When silicon oxidizes, some atoms are pushed into the crystal as interstitials. In our steady-state model they disappear in pairs, and also singly with rate constant $k_1$. Their fractional excess over equilibrium is $S=\sqrt{b^2+r}-b$. Here $r=v/v_c$ is the growth speed, measured against the speed at which injection equals thermal pair creation; $b$ is 1 without single loss and rises with $k_1$. The parameters are round numbers, not silicon data.

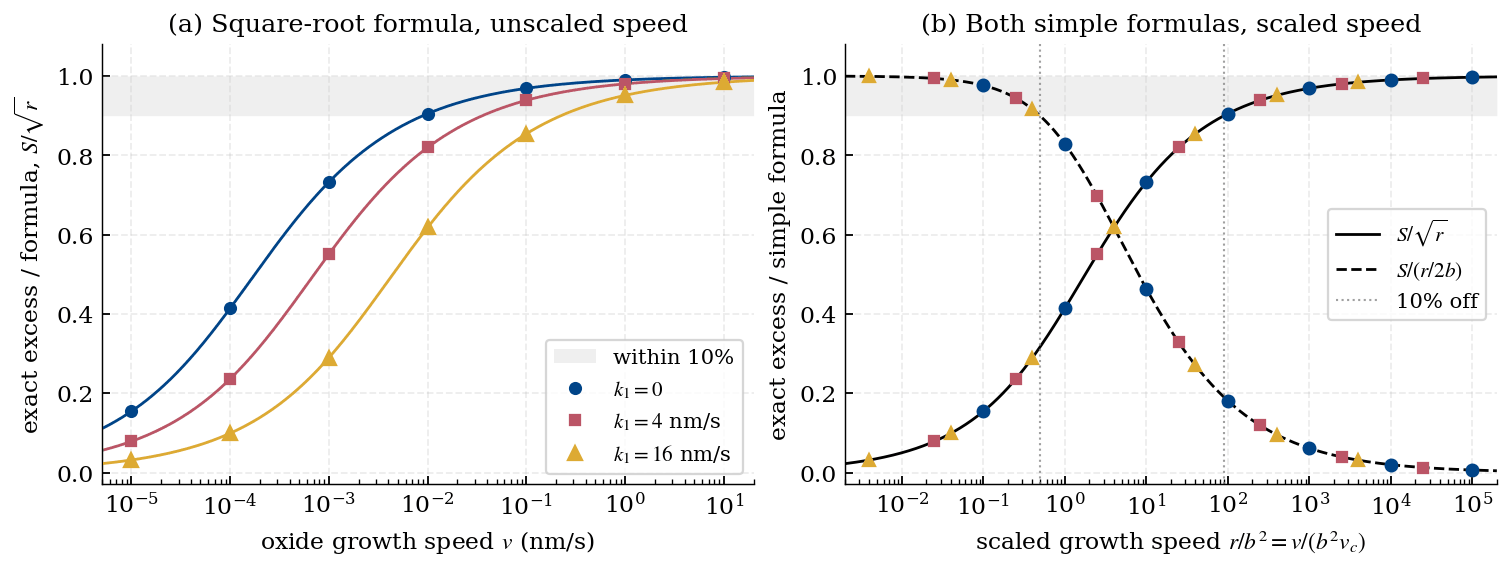

Start on the right, with the dotted lines. Below $r/b^2\approx0.5$, use $S\approx r/2b$. Above about 90, use $S\approx\sqrt r$. Each is then within 10%. Between the lines lie more than two decades where you need the full formula.

Now find the crossing. Here the two simple formulas predict exactly the same excess. Read off the height: that is the fraction of their shared prediction that is really there. Two approximations can agree with each other and both be badly wrong.

On the left, the blue curve enters the grey band at about 0.009 nm/s. Yellow has $b=5$, so its threshold speed is $b^2=25$ times higher. Work it out, then check where yellow enters the band.